Hi Temesgen,

For the direction in which your distant methane stops noticing that the other two are coupled, use about 56° from the dimer axis. The leading-order angle is where the curves cross in panel (a), and the black dots in (b) show why I went slightly beyond it. The model is isotropic point dipoles with the VV10 response of CH₄.

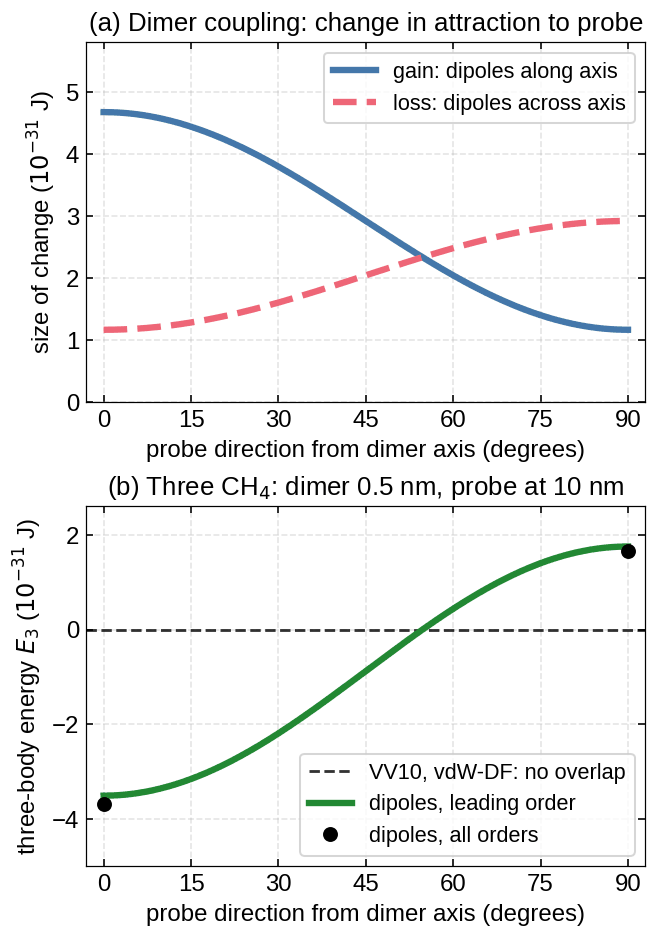

At the crossing, neither change is small; they cancel. Coupling raises the dimer's polarizability along its axis by twice as much as it lowers it in each of the two transverse directions, so the three changes sum to zero. The probe weights dipole fluctuations along its line of sight by 4 and those across it by 1. That is a uniform weight of 1, which the zero sum removes, plus an extra 3 along the line of sight. Only the polarizability change in the probe's direction $\theta$ survives, proportional to $2\cos^2\theta-\sin^2\theta$. It vanishes at $\tan^2\theta=2$, whatever the dimer spacing.

Now compare the dots with the green curve: both are displaced the same way. The next order in the coupling raises the polarizability along and across the axis alike, adding attraction in every direction. With the probe this far out, $E_3$ stays linear in $\cos^2\theta$, so the two dots fix the whole corrected curve. Reading them as $-3.7$ and $1.7$ gives

$$E_3\approx(1.7-5.4\cos^2\theta)\times10^{-31}\ \mathrm{J},$$

with its zero at $\cos^2\theta\approx0.31$, hence the 56°. This shift does depend on the spacing and grows as the dimer closes up.

Please don't count agreement with VV10 at this angle as a success for the functional. Its dashed line is zero in all directions because, for frozen densities that don't overlap, its two-point kernel leaves no place for a third molecule's response. The dipoles reach zero by balance, and a few degrees either way restores the term.

Best,
Marit